\section*{Kohn--Sham and quasiparticle Fermi surfaces of a two-valley electron gas}

\textbf{Problem.} The electrons of a model Si inversion layer move in a weak periodic potential. Show that their Kohn--Sham and quasiparticle Fermi surfaces enclose the same area, belong to the same chemical potential and coincide when the potential is switched off. Find the distortion of each surface to second order in the potential, and decide whether the two distortions are equal.

\subsection*{Premises and conventions}

\textbf{P1.} The assumed model is a two-dimensional gas at zero temperature, in one subband, with two equivalent valleys and an isotropic mass $m$. The kinetic energy is $\epsilon_k=\beta k^2$ with $\beta=\frac12\hbar^2/m$. Spin and valley form an assumed number $g=4$ of conserved, equally occupied flavours. The pair interaction is isotropic and independent of flavour, with Fourier transform $w(q)$. A uniform background cancels the mean Hartree potential. The mean density $n$ is fixed, and we define
\begin{equation}
\rho_0=\frac{n}{g},\qquad k_F=\sqrt{4\pi\rho_0},\qquad N_0=\frac{1}{4\pi\beta}.
\end{equation}

\textbf{P2.} The lattice potential is $v=V(e^{iGx}+e^{-iGx})$, so that its Fourier coefficient $V_G=V$ is real and $\mathbf G$ points along $x$. We take $G>2k_F$, which keeps the circle $k=k_F$ away from the Bragg lines $k_x=\pm G/2$, and define
\begin{equation}
s=\sqrt{1-4k_F^2/G^2},\qquad 0<s<1 .
\end{equation}
The ground state has the symmetries of the Hamiltonian, including time reversal and inversion. The density, the self-energy and the Kohn--Sham potential can be expanded in $V$ and in the strength of the interaction.

\textbf{P3.} The system is a normal Fermi liquid. There is no gap for adding or removing an electron, the self-energy $\Sigma(\omega)$, which includes the Hartree term, is Hermitian at $\omega=\mu$, and Luttinger's theorem holds. Each flavour has one closed Fermi surface, which in two dimensions is a curve. It is the set of Bloch vectors at which
\begin{equation}\label{dyson}
\det\left[\mu-\epsilon-v-\Sigma(\mu)\right]=0 ,
\end{equation}
the determinant being taken in the plane waves $\mathbf k+j\mathbf G$ with integer $j$.

\textbf{P4.} The density is also that of a non-interacting Fermi sea in the local, flavour-independent potential $v_s=v+v_H+v_{xc}$. Here $v_{xc}=\delta E_{xc}/\delta n(\mathbf r)$, and $E_{xc}$ is a twice differentiable functional of the total density, also for variations that change the particle number. This fixes the constant in $v_{xc}$. The Kohn--Sham Fermi surface is the curve on which the eigenvalue equals the highest occupied one, $\mu_s$.

We write $\int_k$ for $\int d^2k/(2\pi)^2$ over the disc $k<k_F$. The angle $\theta$ is measured from $\mathbf G$, and $\langle\cdots\rangle$ is the average over $\theta$ at $k=k_F$. A modulated quantity is written $X_0+2X_G\cos Gx+\dots$, and orbitals are normalised to unit mean square.

\subsection*{1. Common area and common chemical potential}

Each Kohn--Sham state inside the Fermi surface holds one electron per flavour. If $A_s$ is the enclosed area, the mean density is $gA_s/(2\pi)^2$, and by P4 it equals $n$. Luttinger's theorem gives $n=gA_{qp}/(2\pi)^2$ for the area inside the quasiparticle surface. Hence
\begin{equation}\label{area}
A_s=A_{qp}=\frac{4\pi^2n}{g}=\pi k_F^2 .
\end{equation}

For the chemical potential, write the Kohn--Sham kinetic energy in terms of the eigenvalues $e_i$ and occupations $f_i$:
\begin{equation}
T_s=\sum_i f_ie_i-\int v_s(\mathbf r)\,n(\mathbf r)\,d^2r .
\end{equation}
Add $dN$ electrons. Occupations change at the energy $\mu_s$, so $\sum_ie_i\,df_i=\mu_s\,dN$. First-order perturbation theory gives $\sum_if_i\,de_i=\int n\,dv_s\,d^2r$, which cancels the term in $dv_s$ from the integral. Therefore
\begin{equation}
dT_s=\mu_s\,dN-\int v_s\,dn\,d^2r .
\end{equation}
The external, Hartree and exchange-correlation energies together change by $\int v_s\,dn\,d^2r$, by the definition of $v_s$. The total energy thus changes by $\mu_s\,dN$. By P3 this energy per added electron is the $\mu$ of Eq.~\eqref{dyson}, so
\begin{equation}\label{mu}
\mu_s=\mu .
\end{equation}

\subsection*{2. The uniform gas}

At $V=0$ the Kohn--Sham potential is a constant, and the self-energy $\Sigma_0(k,\omega)$ is diagonal in $\mathbf k$ and isotropic. Both Fermi surfaces are therefore circles. By Eq.~\eqref{area} both have the radius $k_F$, so they coincide. We define
\begin{equation}
E(k)=\epsilon_k+\Sigma_0(k,\mu_0),\qquad E(k_F)=\mu_0 ,
\end{equation}
where $\mu_0$ is the chemical potential of the uniform gas. By P3, $k_F$ is the single zero of $E(k)-\mu_0$, and we take it to be a simple zero.

\subsection*{3. Displacement of a curve of fixed area}

A translation by half a period reverses the sign of $V$. Consequently $\mu$ and both Fermi surfaces are even in $V$, and a matrix element between waves that differ by $j\mathbf G$ is even or odd in $V$ as $j$ is even or odd.

Each surface will turn out to obey an equation of the form
\begin{equation}
F(k)+V^2C(\mathbf k)=\mu_0+V^2\mu_2+O(V^4),\qquad F(k_F)=\mu_0 .
\end{equation}
Inserting $k=k_F+\delta k(\theta)$ gives $F'(k_F)\,\delta k=V^2[\mu_2-C(\theta)]$, with $C$ evaluated on the circle. The enclosed area is
\begin{equation}
\frac12\int_0^{2\pi}k^2\,d\theta=\pi k_F^2+2\pi k_F\langle\delta k\rangle+O(V^4).
\end{equation}
Equation~\eqref{area} then requires $\langle\delta k\rangle=0$, that is $\mu_2=\langle C\rangle$. To order $V^2$,
\begin{equation}\label{shift}
\delta k(\theta)=-\frac{V^2\left[C(\theta)-\langle C\rangle\right]}{F'(k_F)} .
\end{equation}
A part of $C$ that does not depend on $\theta$ drops out of the distortion.

\subsection*{4. The Kohn--Sham surface}

Let $V_s$ be the Fourier coefficient of $v_s$ at $\mathbf G$, and put
\begin{equation}
y_\pm=|\mathbf k\pm\mathbf G|^2-k^2=G(G\pm2k_x).
\end{equation}
By P2, $y_\pm>0$ for $k\le k_F$, so non-degenerate perturbation theory applies. To first order the orbitals are
\begin{equation}\label{orb}
\phi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}\left(1+a_+e^{iGx}+a_-e^{-iGx}\right),\qquad a_\pm=-\frac{V_s}{\beta y_\pm}.
\end{equation}
The sum of the two amplitudes is $a_++a_-=V_sD(\mathbf k)$, where
\begin{equation}
D(\mathbf k)=-\frac1\beta\left(\frac1{y_+}+\frac1{y_-}\right)=-\frac{2}{\beta(G^2-4k_x^2)} .
\end{equation}
It follows that $|\phi_{\mathbf k}|^2=1+V_sD\,(e^{iGx}+e^{-iGx})$ to first order. To second order the eigenvalue is $\epsilon_k+V_s^2D$ plus the mean of $v_s$. The second harmonic of $v_s$ is of order $V^2$ and enters the eigenvalue at order $V^4$.

Two integrals of $D$ are needed. With $t=\sqrt{1-4k^2/G^2}$, the angular average of $D$ at radius $k$ is $-2/(\beta G^2t)$, and $k\,dk=-G^2t\,dt/4$. Hence
\begin{equation}\label{p}
p\equiv\int_kD=-N_0\int_s^1dt=-N_0(1-s),
\end{equation}
\begin{equation}\label{kappa}
\kappa^2\equiv\frac1p\int_kk^2D=\frac{G^2}{4(1-s)}\int_s^1(1-t^2)\,dt=\frac{G^2(1-s)(2+s)}{12}=k_F^2\,\frac{2+s}{3(1+s)} .
\end{equation}
The last form uses $k_F^2=G^2(1-s^2)/4$.

The Fermi surface moves at order $V^2$, so the first-order density is the sum of $|\phi_{\mathbf k}|^2$ over the undistorted disc. Its coefficient per flavour is $\rho_G=pV_s$, and the total is $n_G=\chi_0V_s$ with $\chi_0=gp$. Linearising $v_H+v_{xc}$ about the uniform gas gives $V_s=V+Kn_G$, where $K=w(G)+f_{xc}(G)$ and $f_{xc}$ is the Fourier transform of $\delta v_{xc}(\mathbf r)/\delta n(\mathbf r')$. Solving for $V_s$,
\begin{equation}\label{screen}
V_s=\frac{V}{1-K\chi_0}.
\end{equation}
Now apply Eq.~\eqref{shift} with $F'(k_F)=2\beta k_F$, with $V^2C=V_s^2D$ up to a constant, and with $\langle D\rangle=-2/(\beta G^2s)$. The result is
\begin{equation}\label{ks}
\delta k_s(\theta)=\frac{|V_G|^2}{(1-K\chi_0)^2}\,\frac{1}{\beta^2k_FG^2}\left[\frac{1}{1-(1-s^2)\cos^2\theta}-\frac1s\right].
\end{equation}
The bracket is positive at $\theta=0$, negative at $\theta=\pi/2$, and zero where $\cos^2\theta=1/(1+s)$. The surface bulges towards the Bragg lines, and the interaction enters through the single number $K$.

\subsection*{5. The quasiparticle surface}

By time reversal and inversion the matrix in Eq.~\eqref{dyson} is real and symmetric. The parity rule of Section 3 gives its elements the form
\begin{equation}
\langle\mathbf k|\epsilon+v+\Sigma(\mu)|\mathbf k\rangle=E(k)+V^2S(\mathbf k)+O(V^4),
\end{equation}
\begin{equation}
\langle\mathbf k\pm\mathbf G|v+\Sigma(\mu)|\mathbf k\rangle=V\Lambda_\pm(\mathbf k)+O(V^3).
\end{equation}
These equations define the static vertex $\Lambda_\pm$, which contains the screening, and the second-order diagonal self-energy $S$. The latter includes the effect of the shift of $\mu$ on the frequency argument of $\Sigma$.

The determinant vanishes when the matrix has a null vector. Let its components be $c_j$. For $k$ near $k_F$ the rows $j=\pm1$ give, to leading order,
\begin{equation}
c_{\pm1}=\frac{V\Lambda_\pm}{\mu_0-E(|\mathbf k\pm\mathbf G|)}\,c_0 .
\end{equation}
The denominators are non-zero because $|\mathbf k\pm\mathbf G|>k_F$. The components $c_{\pm2}$ are of order $V^2$ and couple to $c_0$ through elements of order $V^2$, so they contribute at order $V^4$. The row $j=0$ becomes $E(k)+V^2B(\mathbf k)=\mu$, with
\begin{equation}\label{B}
B(\mathbf k)=S(\mathbf k)+\sum_\pm\frac{\Lambda_\pm(\mathbf k)^2}{\mu_0-E(|\mathbf k\pm\mathbf G|)} .
\end{equation}
Equation~\eqref{shift} gives
\begin{equation}\label{qp}
\delta k_{qp}(\theta)=-|V_G|^2\,\frac{B(\theta)-\langle B\rangle}{E'(k_F)} .
\end{equation}

Both distortions are proportional to $|V_G|^2$ and have zero mean. In Eq.~\eqref{qp} the vertex $\Lambda_\pm(\mathbf k)$ takes the place of the constant $1/(1-K\chi_0)$, the dispersion $E(k)$ takes the place of $\epsilon_k$, and the term $S(\mathbf k)$ is added. The surfaces agree at this order precisely when
\begin{equation}\label{cond}
\frac{B(\theta)-\langle B\rangle}{E'(k_F)}=\frac{D(\theta)-\langle D\rangle}{2\beta k_F(1-K\chi_0)^2}\qquad\text{for all }\theta .
\end{equation}
The number $K$ is already fixed by the requirement that $n_G$ be the density of the interacting system. To show that this requirement does not imply Eq.~\eqref{cond}, we evaluate both sides for one interaction.

\subsection*{6. An interaction for which the surfaces differ}

Assume
\begin{equation}
w(q)=w_0-bq^2
\end{equation}
up to a cut-off larger than $2k_F+G$, and work to first order in $w$. The self-energy is then the Hartree potential plus the exchange operator. It does not depend on frequency, and the density is that of the filled Fermi sea of $\epsilon+v+\Sigma$. We may build $\Sigma$ from the Kohn--Sham orbitals, because their dependence on $w$ changes $\Sigma$ at second order.

\paragraph{Exchange operator.}
Let $\gamma(\mathbf r,\mathbf r')$ be the density matrix of one flavour, which is real and symmetric by time reversal. Then
\begin{equation}
(\Sigma_x\psi)(\mathbf r)=-\int w(\mathbf r-\mathbf r')\,\gamma(\mathbf r,\mathbf r')\,\psi(\mathbf r')\,d^2r' .
\end{equation}
The elements needed in Eq.~\eqref{B} involve the transfers $\mathbf k-\mathbf k'$ and $\mathbf k-\mathbf k'\pm\mathbf G$ with $k,k'\le k_F$. These lie below the cut-off, so we may use $w(\mathbf r)=w_0\delta(\mathbf r)+b\nabla^2\delta(\mathbf r)$.

Define $\rho=\sum|\phi|^2$ and $\tau=\sum|\nabla\phi|^2$, the sums running over the occupied states of one flavour per unit area. At $\mathbf r'=\mathbf r$ one has $\gamma=\rho$, $\nabla'\gamma=\frac12\nabla\rho$ and $\nabla'^2\gamma=\frac12\nabla^2\rho-\tau$. Applying $\nabla'^2$ to the product $\gamma\psi$ and collecting terms gives
\begin{equation}\label{sx}
\Sigma_x\psi=(-w_0\rho+b\tau)\,\psi-\frac b2\left[\rho\,\nabla^2\psi+\nabla^2(\rho\psi)\right].
\end{equation}

\paragraph{Diagonal elements.}
In the uniform gas $\tau=\int_kk^2=2\pi\rho_0^2$, so
\begin{equation}\label{E}
E(k)=\beta(1+\lambda)k^2-w_0\rho_0+2\pi b\rho_0^2,\qquad \lambda=\frac{b\rho_0}{\beta}=N_0bk_F^2 .
\end{equation}
At $k_F$ the exchange part of $E$ is $-w_0\rho_0+6\pi b\rho_0^2$. The exchange energy per flavour and unit area is $\frac12\int_k\Sigma_x=-\frac12w_0\rho_0^2+2\pi b\rho_0^3$. Its derivative with respect to $\rho_0$, the Kohn--Sham exchange potential, has the same value, in agreement with Eq.~\eqref{mu}.

In the lattice the mean of $\rho$ stays $\rho_0$, and a change in the mean of $\tau$ shifts all diagonal elements equally. Hence $S$ is independent of $\mathbf k$ and drops out of Eq.~\eqref{qp}.

\paragraph{Vertex.}
The element of Eq.~\eqref{sx} between $\mathbf k$ and $\mathbf k\pm\mathbf G$ is $-w_0\rho_G+b\tau_G+\frac12b\rho_G(k^2+|\mathbf k\pm\mathbf G|^2)$. Adding $V$ and the Hartree term $gw(G)\rho_G$, we obtain
\begin{equation}\label{vertex}
V\Lambda_\pm(\mathbf k)=U+b\rho_G\left(k^2-k_F^2+\tfrac12y_\pm\right),
\end{equation}
\begin{equation}\label{U}
U=V+\left[gw(G)-w_0+bk_F^2\right]\rho_G+b\tau_G .
\end{equation}
For $b\neq0$ the vertex varies along the Fermi circle through $y_\pm$.

The coefficient $\tau_G$ follows from Eq.~\eqref{orb} and the identity $\mathbf k\cdot(\mathbf k\pm\mathbf G)=k^2-\frac12G^2+\frac12y_\pm$:
\begin{equation}\label{tau}
\tau_G=\int_k\sum_\pm a_\pm\,\mathbf k\cdot(\mathbf k\pm\mathbf G)=\left(\kappa^2-\frac{G^2}{2}\right)\rho_G-\frac{\rho_0V_s}{\beta}=-\frac{G^2(1-s)^2}{12}\,\rho_G .
\end{equation}
The last step uses Eq.~\eqref{kappa} and a consequence of Eq.~\eqref{p},
\begin{equation}\label{aux}
\frac{\rho_0V_s}{\beta}=-\frac{G^2(1+s)}{4}\,\rho_G .
\end{equation}

\paragraph{Equality of the densities.}
The eigenfunctions of $\epsilon+v+\Sigma$ have the form of Eq.~\eqref{orb}, with amplitudes $-V\Lambda_\pm/[\beta(1+\lambda)y_\pm]$. Their sum, integrated over the disc, is $\rho_G$. With Eqs.~\eqref{p}, \eqref{kappa} and \eqref{vertex} this reads
\begin{equation}
(1+\lambda)\rho_G=p\left[U-b\rho_G(k_F^2-\kappa^2)\right]-\lambda\rho_G ,
\end{equation}
where the last term comes from $\frac12y_\pm$ in the vertex. By P4 the same $\rho_G$ equals $pV_s$. Dividing by $p$ gives
\begin{equation}\label{match}
(1+2\lambda)V_s=U-b\rho_G(k_F^2-\kappa^2).
\end{equation}

This relation determines the kernel. Insert Eqs.~\eqref{U} and \eqref{tau}, and use Eq.~\eqref{aux} for $\lambda V_s$:
\begin{equation}
V_s-V=\rho_G\left\{gw(G)-w_0+bG^2\left[-\frac{(1-s)^2}{12}+\frac{(1-s)(2+s)}{12}+\frac{1+s}{2}\right]\right\}.
\end{equation}
The left side equals $Kg\rho_G$, so to first order in the interaction
\begin{equation}\label{K}
K=w(G)-\frac1g\left[w_0-bG^2\,\frac{7+7s-2s^2}{12}\right].
\end{equation}

Equation~\eqref{match} also fixes the ratio of $U$ to $V_s$. Since $bk_F^2\rho_G=-\lambda(1-s)V_s$ and $k_F^2-\kappa^2=k_F^2(1+2s)/[3(1+s)]$,
\begin{equation}\label{ratio}
\frac{U}{V_s}=1+2\lambda-\lambda\,\frac{(1-s)(1+2s)}{3(1+s)}=1+\lambda+\frac{2\lambda}{3}\,\frac{1+s+s^2}{1+s}.
\end{equation}

\paragraph{Comparison of the surfaces.}
On the Fermi circle, Eqs.~\eqref{B}, \eqref{E} and \eqref{vertex} give
\begin{equation}
V^2(B-S)=-\sum_\pm\frac{\left(U+\frac12b\rho_Gy_\pm\right)^2}{\beta(1+\lambda)y_\pm}=\frac{U^2D}{1+\lambda}-\frac{2Ub\rho_G+\frac12b^2\rho_G^2G^2}{\beta(1+\lambda)},
\end{equation}
where $y_++y_-=2G^2$ was used. The last fraction does not depend on $\theta$. With $E'(k_F)=2\beta(1+\lambda)k_F$, Eq.~\eqref{qp} becomes
\begin{equation}
\delta k_{qp}(\theta)=\left[\frac{U}{(1+\lambda)V_s}\right]^2\delta k_s(\theta).
\end{equation}
Inserting Eq.~\eqref{ratio} and keeping the first order in the interaction, we find
\begin{equation}\label{final}
\boxed{\;\delta k_{qp}(\theta)=(1+\eta)\,\delta k_s(\theta),\qquad \eta=\frac{4\lambda}{3}\,\frac{1+s+s^2}{1+s}\;}
\end{equation}

For a contact interaction, $b=0$, the exchange operator \eqref{sx} is a local potential and the surfaces agree at this order. For $b\ne0$ the difference $\delta k_{qp}-\delta k_s$ has a non-zero term of second order in $V$ and first order in $w$. By P2 the surfaces are then different for sufficiently weak, non-zero potential and interaction.

Under P1--P4 the two Fermi surfaces thus share their area and chemical potential and coincide at $V=0$, but in a lattice potential their shapes differ in general.

\subsection*{7. The role of valley equivalence}

The coincidence found in Section 2 used the equal occupation of the valleys. To see that this premise is needed, set $V=0$ and shift the valley energies by $\mp\Delta/2$, with both valleys occupied. Let their densities per spin be $\rho_1$ and $\rho_2$, with $\rho_1+\rho_2=2\rho_0$.

The Kohn--Sham potential of P4 is one constant for both valleys, so the Kohn--Sham occupations obey $\rho_1-\rho_2=N_0\Delta$. Exchange acts within a flavour, so Eq.~\eqref{E} gives for the quasiparticles
\begin{equation}
\mu=\mp\frac\Delta2+\frac{\rho_i}{N_0}-w_0\rho_i+6\pi b\rho_i^2 ,
\end{equation}
with the upper sign for $i=1$. Subtracting the two equations and using $12\pi\rho_0=3k_F^2$ yields, to first order in $w$,
\begin{equation}
\rho_1-\rho_2=N_0\Delta\left[1+N_0\left(w_0-3bk_F^2\right)\right].
\end{equation}
Unless $w_0=3bk_F^2$, the two descriptions assign different radii to the circles of a uniform gas with split valleys, while the sum of the areas is the same.

\subsection*{8. Numerical illustration}

Take the model inversion layer with equivalent valleys, a density $n=0.02\ \mathrm{nm^{-2}}$, and a lateral potential of period $2\pi/G=10\ \mathrm{nm}$ with $V=2\ \mathrm{meV}$. The assumed parameters are $m=0.2\,m_e$, where $m_e$ is the electron mass, $w_0=0.6\ \mathrm{eV\,nm^2}$ and $b=0.4\ \mathrm{eV\,nm^4}$. The results are those of this model, with $K$ and $\eta$ taken to first order in the interaction and Eq.~\eqref{screen} left unexpanded.

The wave numbers are $k_F=0.251\ \mathrm{nm^{-1}}$ and $G=0.628\ \mathrm{nm^{-1}}$, so $G>2k_F$ holds and $s=0.603$. The kinetic energy at $k_F$ is $12.0\ \mathrm{meV}$, and $w(q)$ is positive for all transfers up to $2k_F+G$.

Equations~\eqref{p} and \eqref{K} give $\chi_0=-0.664\ \mathrm{eV^{-1}\,nm^{-2}}$ and $K=0.327\ \mathrm{eV\,nm^2}$. The Kohn--Sham screening factor is $1/(1-K\chi_0)=0.822$, so $V_s=1.64\ \mathrm{meV}$. The largest amplitude in Eq.~\eqref{orb} has the magnitude $V_s/[\beta G(G-2k_F)]=0.108$. In place of the single screening factor, a quasiparticle at $\theta=0$ has the two vertices $\Lambda_+=0.818$ and $\Lambda_-=0.835$, from Eq.~\eqref{vertex}.

With $\lambda=0.0105$, Eq.~\eqref{final} gives $\eta=0.0172$. The displacements from Eqs.~\eqref{ks} and \eqref{final}, in per cent of $k_F$, are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Direction & $\delta k_s$ & $\delta k_{qp}$ & $\delta k_{qp}-\delta k_s$ \\
\hline
$\theta=0$ & $0.3281$ & $0.3337$ & $0.0056$ \\
$\theta=\pi/2$ & $-0.1978$ & $-0.2012$ & $-0.0034$ \\
\hline
\end{tabular}
\end{center}

The two curves enclose the same area and cross at $\theta=37.8$ degrees and at the mirror images of this direction. The quasiparticle surface lies outside the Kohn--Sham surface along $\mathbf G$ and inside it at right angles to $\mathbf G$, its distortion being larger by $1.7$ per cent.

Equation~\eqref{final} makes the quasiparticle distortion $1+\eta$ times the Kohn--Sham distortion of Eq.~\eqref{ks}, and the figure shows both over one quadrant for $V=2\ \mathrm{meV}$, $s=0.603$ and $\eta=0.0172$. The two curves lie close together, so their difference is also drawn, magnified tenfold. It has the same angular shape as the distortions and changes sign where both surfaces cross the circle $k=k_F$.

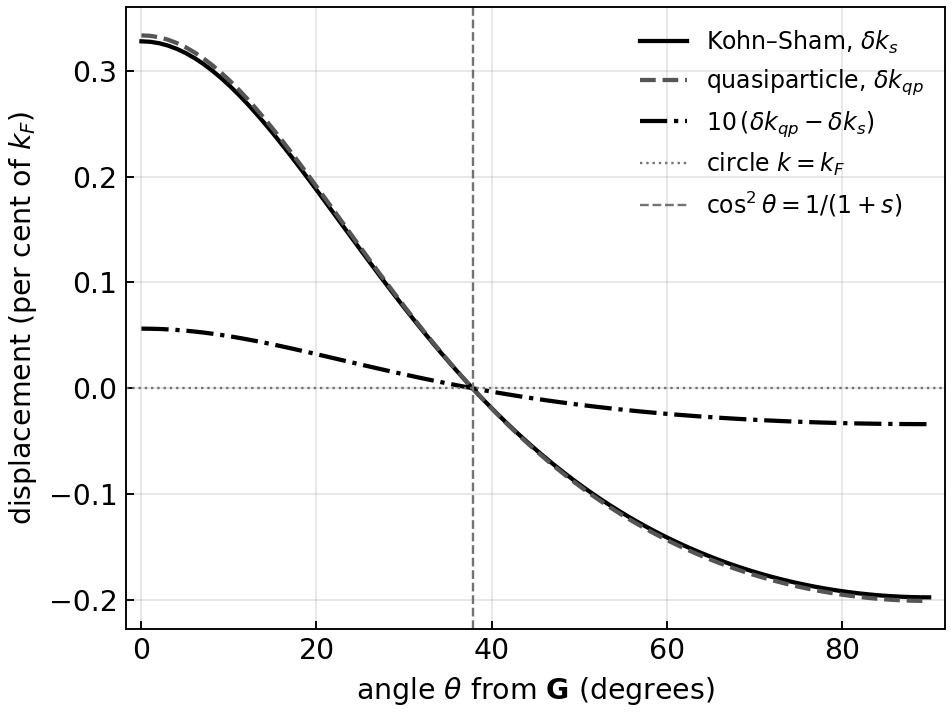

